# Self-similar size distribution of ripening dislocation loops

**Problem.** Faulted interstitial loops in an annealed, implanted layer exchange atoms while their total area stays constant. Derive the growth law of one loop, the self-similar distribution of loop radii and the time dependence of the mean radius and of the number of loops. Evaluate the result for a model of arsenic-implanted silicon at 900 °C.

## Premises and conventions

**P1. Loops.** A loop is a flat disc of extra atoms whose radius $R$ is a continuous variable. With $\sigma$ atoms per unit loop area, a line energy $\Gamma$ per unit perimeter and a fault energy $\varepsilon_f$ per unit area, its atom number and energy are

$$n=\pi\sigma R^2,\qquad E=2\pi\Gamma R+\pi\varepsilon_f R^2 .$$

The quantities $\sigma$, $\Gamma$ and $\varepsilon_f$ are positive constants. Loops do not nucleate, merge or unfault. A loop disappears when its radius reaches zero.

**P2. Exchange.** All loops exchange atoms with one uniform reservoir of free interstitials. Its chemical potential $\mu(t)$ is measured from that of an atom in the perfect crystal. The net number of atoms attached per unit perimeter and unit time is linear in the difference of chemical potentials,

$$j=K\,\frac{\mu-\mu_R}{k_BT},\qquad \mu_R=\frac{dE}{dn}.$$

The attachment coefficient $K>0$ and the temperature $T$ are constant.

**P3. Conservation.** The number $Q$ of atoms bound in loops per unit wafer area is finite and constant. The reservoir passes atoms from loop to loop, and neither stores them nor loses them to a surface.

**P4. Density.** The number of loops per unit wafer area with radii between $R$ and $R+dR$ is $f(R,t)\,dR$, with $f\ge 0$. The total number $N(t)=\int_0^\infty f\,dR$ is finite and not zero. The ratio $f/R$ has a finite limit as $R\to0$, and $R^2f\to0$ as $R\to\infty$.

**P5. Self-similarity.** In the limiting regime the distribution keeps its shape when radii are measured in units of the critical radius $R_c(t)$ defined in Step 1:

$$f(R,t)=\frac{N(t)}{R_c(t)}\,P(u),\qquad u=\frac{R}{R_c(t)},\qquad \int_0^\infty P\,du=1 .$$

**P6. Smoothness.** The function $P$ has continuous derivatives of all orders at every $u>0$, including any point beyond which it vanishes.

A dot denotes a time derivative and a prime a derivative with respect to $u$. Angle brackets denote an average over the loops present at a given time.

## Step 1. Growth law of one loop

By P1 the chemical potential of an atom in a loop is

$$\mu_R=\frac{dE/dR}{dn/dR}=\frac{2\pi\Gamma+2\pi\varepsilon_fR}{2\pi\sigma R}=\frac{1}{\sigma}\left(\varepsilon_f+\frac{\Gamma}{R}\right).$$

The perimeter collects $\dot n=2\pi Rj$ atoms per unit time, and P1 gives $\dot n=2\pi\sigma R\dot R$. Hence $\dot R=j/\sigma$. Define the critical radius as the radius of a loop in equilibrium with the reservoir:

$$\mu=\frac1\sigma\left(\varepsilon_f+\frac{\Gamma}{R_c}\right).\tag{1}$$

The fault energy cancels in $\mu-\mu_R$, and P2 yields

$$\frac{dR}{dt}=A\left(\frac1{R_c}-\frac1R\right),\qquad A=\frac{K\Gamma}{\sigma^2k_BT}.\tag{2}$$

The constant $A$ has the dimension of area per time. Loops with $R>R_c$ grow and loops with $R<R_c$ shrink.

## Step 2. Conservation of area fixes the critical radius

By P1 no loop is created or removed at a positive radius. The density therefore obeys the continuity equation on the radius axis,

$$\frac{\partial f}{\partial t}+\frac{\partial}{\partial R}\left[A\left(\frac1{R_c}-\frac1R\right)f\right]=0 .\tag{3}$$

Premise P3 reads

$$Q=\pi\sigma\int_0^\infty R^2f\,dR=\text{constant}.\tag{4}$$

Multiply (3) by $R^2$ and integrate by parts:

$$\frac{d}{dt}\int_0^\infty R^2f\,dR=-\Big[R^2\dot Rf\Big]_0^\infty+2\int_0^\infty A\left(\frac{R}{R_c}-1\right)f\,dR .$$

At $R\to0$ the product $\dot Rf$ tends to $-A\lim(f/R)$, which is finite by P4, so the factor $R^2$ removes the lower boundary term. At $R\to\infty$ the velocity tends to $A/R_c$ and $R^2f\to0$, so the upper term vanishes too. The left side is zero by (4). It follows that $N(\langle R\rangle/R_c-1)=0$, or

$$R_c=\langle R\rangle .\tag{5}$$

The critical radius is the arithmetic mean radius, and is thus positive. This step has not used P5 or P6.

## Step 3. Separation of the variables

Insert P5 into (4):

$$Q=\pi\sigma NR_c^2\langle u^2\rangle,\qquad \langle u^2\rangle=\int_0^\infty u^2P\,du .\tag{6}$$

Since $Q$ is finite, the second moment of $P$ must be finite. Since $Q$ and $\langle u^2\rangle$ are constant, so is $M=NR_c^2$. The density takes the form $f=MR_c^{-3}P(R/R_c)$.

At fixed $R$ one has $\partial u/\partial t=-u\dot R_c/R_c$, and at fixed $t$ one has $\partial u/\partial R=1/R_c$. The two terms of (3) become

$$\frac{\partial f}{\partial t}=-\frac{M\dot R_c}{R_c^4}\,(3P+uP'),\qquad \frac{\partial(\dot Rf)}{\partial R}=\frac{MA}{R_c^5}\left[\left(1-\frac1u\right)P\right]' .$$

Their sum vanishes when

$$R_c\dot R_c\,(3P+uP')=A\left[\left(1-\frac1u\right)P\right]' .\tag{7}$$

Integrate (7) over all $u>0$. On the left, integration by parts gives $\int uP'\,du=-1$, so the bracket integrates to $3-1=2$. On the right, the upper limit contributes nothing and the lower limit contributes $Ap_0$, where $p_0=\lim_{u\to0}P/u$ is finite and not negative by P4. Thus

$$R_c\dot R_c=\tfrac12Ap_0 ,\tag{8}$$

which is independent of time.

This constant cannot be zero. If it were, (7) would make $(1-1/u)P$ a constant. That constant would be zero, as seen at $u=1$, so $P$ would vanish and could not be normalised. We may therefore define the positive constant

$$\gamma=\frac{A}{R_c\dot R_c}.\tag{9}$$

The square of the mean radius grows linearly in time, at the rate $(2/\gamma)A$. It remains to find $\gamma$ and $P$.

## Step 4. The equation for the shape

Divide (7) by $R_c\dot R_c$ and write $3P+uP'=2P+(uP)'$. The result is

$$(vP)'=2P,\qquad v(u)=\gamma\left(1-\frac1u\right)-u=-\frac{u^2-\gamma u+\gamma}{u}.\tag{10}$$

The function $v$ is the velocity of a loop on the scaled axis. To see this, let $R_{c0}$ be the critical radius at a reference time $t_0$ and put $\tau=\ln(R_c/R_{c0})$. Equations (2) and (9) give

$$\frac{du}{dt}=\frac{A}{R_c^2}\left(1-\frac1u\right)-u\frac{\dot R_c}{R_c}=\frac{\dot R_c}{R_c}\,v(u),\qquad\text{so}\qquad\frac{du}{d\tau}=v(u).\tag{11}$$

On an interval that contains no zero of $v$, the scaled flux $J=vP$ obeys the linear equation $J'=(2/v)J$. Its solution gives

$$P=\frac{C}{|v|}\exp\left(\int\frac{2\,du}{v}\right),\tag{12}$$

with a separate constant $C\ge0$ for each such interval. On each interval $P$ is therefore either positive throughout or zero throughout.

## Step 5. Selection of the constant $\gamma$

The zeros of $v$ are the roots of $u^2-\gamma u+\gamma$, whose discriminant is $\gamma(\gamma-4)$. There are three cases.

**Case $0<\gamma<4$.** There is no real root, so one constant $C>0$ serves for all $u>0$. At large $u$,

$$\frac2v=-\frac2u+O(u^{-2}),\qquad |v|=u+O(1).$$

Equation (12) then makes $P$ asymptotically proportional to $u^{-3}$. The integrand $u^2P$ of the second moment falls as $1/u$, and the integral diverges logarithmically. This contradicts (6), so the case is excluded by P3.

**Case $\gamma>4$.** There are two positive roots $u_1<u_2$, and $v=-(u-u_1)(u-u_2)/u$. Partial fractions give

$$\frac2v=\frac{a}{u-u_1}-\frac{a+2}{u-u_2},\qquad a=\frac{2u_1}{u_2-u_1}>0 .$$

On each of the three intervals into which the roots divide the axis, (12) becomes

$$P=C\,u\,|u-u_1|^{a-1}\,|u-u_2|^{-a-3}.\tag{13}$$

The last factor is not integrable at $u_2$ from either side. Normalisation therefore forces $C=0$ on both intervals adjoining $u_2$, so that $P=0$ for all $u>u_1$.

By P6 all derivatives of $P$ are continuous at $u_1$, and they equal zero because they vanish to the right of it. Taylor's theorem then requires $P$ to vanish faster than every power of $u_1-u$ as $u_1$ is approached from below. Expression (13) behaves as the finite power $(u_1-u)^{a-1}$ unless $C=0$. Hence $P$ vanishes on the first interval too and cannot be normalised. This case is excluded by P6.

**Case $\gamma=4$.** This is the remaining possibility. The two roots coincide at $u=2$, and

$$v(u)=-\frac{(2-u)^2}{u}.\tag{14}$$

Equation (9) now reads $R_c\dot R_c=A/4$, which integrates to

$$R_c^2(t)=R_{c0}^2+\tfrac12A\,(t-t_0).\tag{15}$$

## Step 6. Integration and normalisation

Write $u=2-(2-u)$ in the numerator of $2/v$:

$$\frac2v=-\frac{2u}{(2-u)^2}=-\frac{4}{(2-u)^2}+\frac{2}{2-u}.$$

Integration term by term gives

$$\int\frac{2\,du}{v}=-\frac{4}{2-u}-2\ln|2-u| .$$

Substitution in (12), with $1/|v|=u/(2-u)^2$, yields

$$P=C\,\frac{u}{(2-u)^4}\exp\left(-\frac{4}{2-u}\right).$$

For $u>2$ the exponent is positive and diverges as $u\to2$. The function is not integrable there, so $C=0$ on that interval.

For $0<u<2$ the normalisation follows from (10) without a further integration. The flux is

$$J=vP=-\frac{C}{(2-u)^2}\exp\left(-\frac4{2-u}\right),$$

which equals $-Ce^{-2}/4$ at $u=0$ and tends to zero as $u\to2$. Since $P=J'/2$,

$$1=\int_0^2P\,du=\tfrac12\big[J(2)-J(0)\big]=\frac{C}{8e^2}.$$

Thus $C=8e^2$, and

$$\boxed{P(u)=\begin{cases}\dfrac{8e^2\,u}{(2-u)^4}\exp\left(-\dfrac{4}{2-u}\right),&0<u<2,\\ 0,&u\ge2 .\end{cases}}\tag{16}$$

The fraction of loops with scaled radius above $u$ is $S(u)=\int_u^2P\,du=-J(u)/2$, that is

$$S(u)=\frac{4e^2}{(2-u)^2}\exp\left(-\frac4{2-u}\right),\qquad 0\le u<2 .\tag{17}$$

## Step 7. Verification and moments

The preceding steps show that a solution satisfying the premises must have the form (16). We now confirm that (16) does satisfy them.

**Smoothness.** Below $u=2$, each derivative of (16) is a rational function multiplied by $\exp[-4/(2-u)]$. Each therefore tends to zero as $u\to2$ and joins continuously to the zero function above. P6 holds.

**Small radii.** As $u\to0$, equation (16) gives $P/u\to1/2$. The limit required by P4 is finite, and $p_0=1/2$ turns (8) into $R_c\dot R_c=A/4$, in agreement with (15).

**Mean.** Integration by parts with $P=-S'$ gives $\langle u\rangle=\int_0^2S\,du$ and $\langle u^2\rangle=2\int_0^2uS\,du$. Substitute

$$w=\frac4{2-u},\qquad u=2-\frac4w,\qquad du=\frac{4\,dw}{w^2},$$

where $2\le w<\infty$. Then $S=\tfrac14e^2w^2e^{-w}$ and $S\,du=e^{2-w}\,dw$, so

$$\langle u\rangle=\int_2^\infty e^{2-w}\,dw=1 .$$

This is the condition (5).

**Second moment.** The same substitution gives

$$\langle u^2\rangle=2\int_2^\infty\left(2-\frac4w\right)e^{2-w}\,dw=4-8e^2E_1(2),\tag{18}$$

where $E_1(x)=\int_x^\infty e^{-w}w^{-1}\,dw$ is the exponential integral. The value is 1.109, which is finite as P3 demands. The standard deviation of the radius is $s_uR_c$, where $s_u=\sqrt{\langle u^2\rangle-1}$ equals 0.331.

**Most probable radius.** The logarithmic derivative of (16) is

$$\frac{P'}{P}=\frac1u+\frac4{2-u}-\frac4{(2-u)^2}=\frac{4-3u^2}{u(2-u)^2}.$$

It changes sign once, from positive to negative, at $u_m=2/\sqrt3$. The maximum thus lies at 1.155 times the mean radius.

**Growing fraction.** By (2) the growing loops are those with $u>1$. Their share of the population is $S(1)=4/e^2$, or 54.1 percent, at every time.

Equations (16) and (17) give the following values.

| $u$ | $P(u)$ | $S(u)$ |
|---|---|---|
| 1/2 | 0.406 | 0.913 |
| 1 | 1.08 | 0.541 |
| 5/4 | 1.13 | 0.254 |
| 3/2 | 0.476 | 0.0397 |
| 7/4 | 0.00298 | 5.32 × 10⁻⁵ |

## Step 8. Number of loops and their lifetimes

Equations (6) and (15) give the number of loops per unit wafer area:

$$N(t)=\frac{Q}{\pi\sigma\langle u^2\rangle R_c^2(t)}=\frac{N(t_0)}{1+A(t-t_0)/(2R_{c0}^2)}.\tag{19}$$

Differentiation gives $-\dot N=NA/(2R_c^2)$. The rate at which loops arrive at zero radius is $A\lim(f/R)=NAp_0/R_c^2$. With $p_0=1/2$ the two rates are equal, so the loss of loops is accounted for by their dissolution.

The total energy of the loops per unit wafer area is $2\pi\Gamma NR_c+\varepsilon_fQ/\sigma$. Its second term is constant and its first falls as $1/R_c$. Ripening therefore lowers the energy by shortening the total perimeter at fixed fault area.

Now follow one loop that has the scaled radius $u_0<2$ at $t_0$. By (11) and (14) its scaled radius decreases steadily. From (16) and (17), $S'/S=-2u/(2-u)^2=2/v$, so along the path of the loop

$$\frac{d\ln S}{d\tau}=\frac{S'}{S}\,v=2,\qquad S\big(u(t)\big)=S(u_0)\,\frac{R_c^2(t)}{R_{c0}^2}.\tag{20}$$

The loop disappears when $u=0$, that is, when $S=1$. With (15) this happens at the time $t_d$ given by

$$t_d-t_0=\frac{2R_{c0}^2}{A}\left[\frac1{S(u_0)}-1\right].\tag{21}$$

Every loop with $u_0<2$ thus has a finite lifetime. A loop with $u_0>1$ first grows, reaches its greatest radius when the critical radius overtakes it, and then shrinks to zero.

## Result

Under P1 to P6, with constant temperature and constant total loop area, the growth law (2) has one self-similar distribution. Its density in $u=R/R_c$ is (16), which vanishes at and above $u=2$. The critical radius equals the mean radius and obeys $R_c^2=R_{c0}^2+A(t-t_0)/2$, and the number of loops falls as $R_c^{-2}$. The material parameters enter the time scale through $A$ and do not appear in the shape $P$.

## Numerical illustration: arsenic-implanted silicon at 900 °C

Consider a model of the faulted loops in an arsenic-implanted silicon layer held at $T$ = 1173 K. The implant and the dopant enter through the assumed values of $Q$, $K$ and $R_{c0}$. All results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Burgers vector $b$, normal to the loop plane | 0.3 nm |
| Volume per atom $\Omega$ | 0.02 nm³ |
| Logarithmic factor $\Lambda$ of the line energy, held constant | 4 |
| Attachment coefficient $K$ | 2 nm⁻¹ s⁻¹ |
| Atoms bound in loops, $Q$ | 1.0 × 10¹⁴ cm⁻² |
| Mean radius $R_{c0}$ at $t_0$, when the shape is taken to be (16) | 20 nm |

**Line energy.** The compiled elastic constants of silicon (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The model uses them unchanged at the annealing temperature. It replaces the crystal by an isotropic medium with the Voigt averages

$$G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad B=\frac{C_{11}+2C_{12}}3,\qquad \nu=\frac{3B-2G}{2(3B+G)} .$$

The shear modulus is $G$ = 68.0 GPa, the bulk modulus is $B$ = 97.8 GPa and Poisson's ratio is $\nu$ = 0.218. Because the Burgers vector is normal to the loop plane, the perimeter is an edge dislocation. The line energy of an edge dislocation in isotropic linear elasticity is

$$\Gamma=\frac{Gb^2\Lambda}{4\pi(1-\nu)},$$

where $\Lambda$ stands for the logarithm of the ratio of outer to inner cut-off radius. This gives $\Gamma$ = 15.6 eV/nm.

**Rate constant.** A disc of thickness $b$ holds $\sigma=b/\Omega$ = 15 atoms per nm². With $k_BT$ = 0.101 eV, equation (2) gives $A$ = 1.37 nm²/s. The square of the mean radius grows at $A/2$ = 0.684 nm²/s.

**Evolution.** The table follows from (15), (16) and (19). Its last column is the chemical potential of the reservoir above that of a flat fault, $\mu-\varepsilon_f/\sigma=\Gamma/(\sigma R_c)$, from (1).

| $t-t_0$ (s) | Mean radius $R_c$ (nm) | Most probable radius (nm) | Upper limit $2R_c$ (nm) | $N$ (cm⁻²) | $\Gamma/(\sigma R_c)$ (meV) |
|---|---|---|---|---|---|
| 0 | 20.0 | 23.1 | 40.0 | 4.78 × 10⁹ | 51.8 |
| 600 | 28.5 | 32.9 | 56.9 | 2.36 × 10⁹ | 36.4 |
| 1800 | 40.4 | 46.6 | 80.8 | 1.17 × 10⁹ | 25.7 |
| 3600 | 53.5 | 61.8 | 107.0 | 6.68 × 10⁸ | 19.4 |

The mean radius doubles after $6R_{c0}^2/A$ = 1755 s, when one quarter of the loops remain. By (21), a loop that has the mean radius at $t_0$ disappears after $(2R_{c0}^2/A)(e^2/4-1)$ = 496 s.

After 3600 s the surviving fraction is $R_{c0}^2/R_c^2$, or 14.0 percent. By (20) the survivors are the loops that started above the scaled radius $u_*$ at which $S(u_*)$ equals this fraction. Solving (17) gives $u_*$ = 1.36, an initial radius of 27.2 nm. The loops that started between 20 nm and 27.2 nm grew at first and have since dissolved. The survivors hold all 1.0 × 10¹⁴ bound atoms per cm², with a mean radius of 53.5 nm and a standard deviation of 17.7 nm.

The loop radius $R$ runs along the horizontal axis of the figure, which shows the density $f=(N/R_c)\,P(R/R_c)$ at the four times of the table, for 900 °C and constant $Q$. Each curve has the shape (16), with a long flank toward small radii and a steep fall before $2R_c$; its width grows as $R_c$, its height falls as $R_c^{-3}$ and the area $N$ under it falls as $R_c^{-2}$. Only the loops of the initial curve that lie to the right of the line at 27.2 nm survive to form the curve at 3600 s.

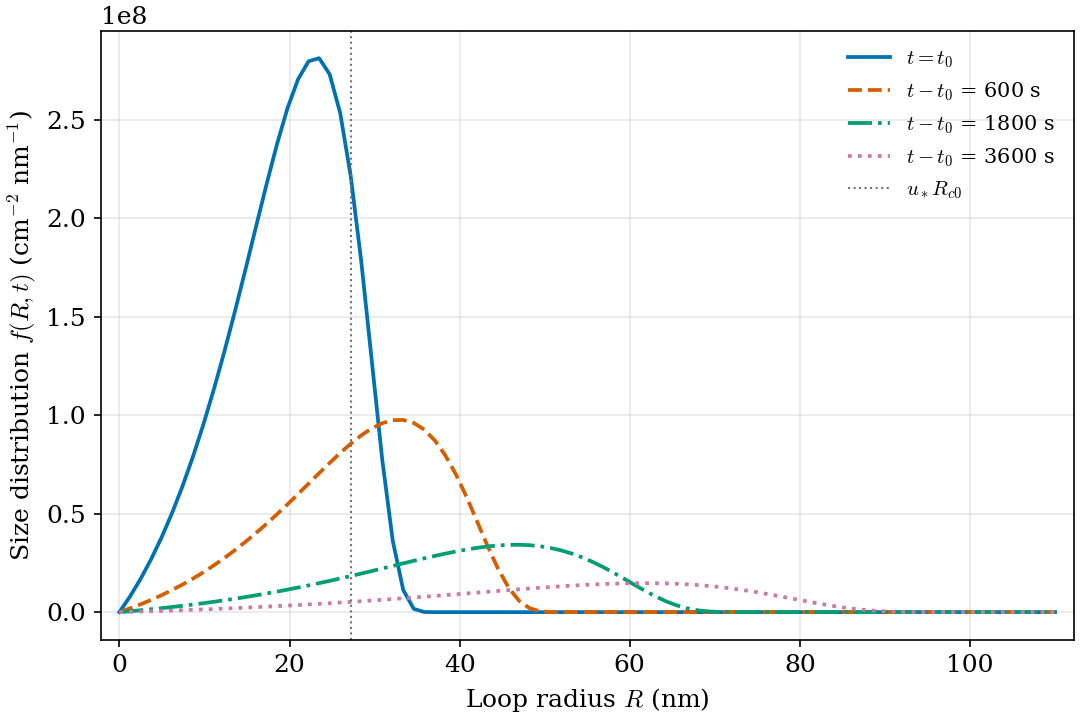

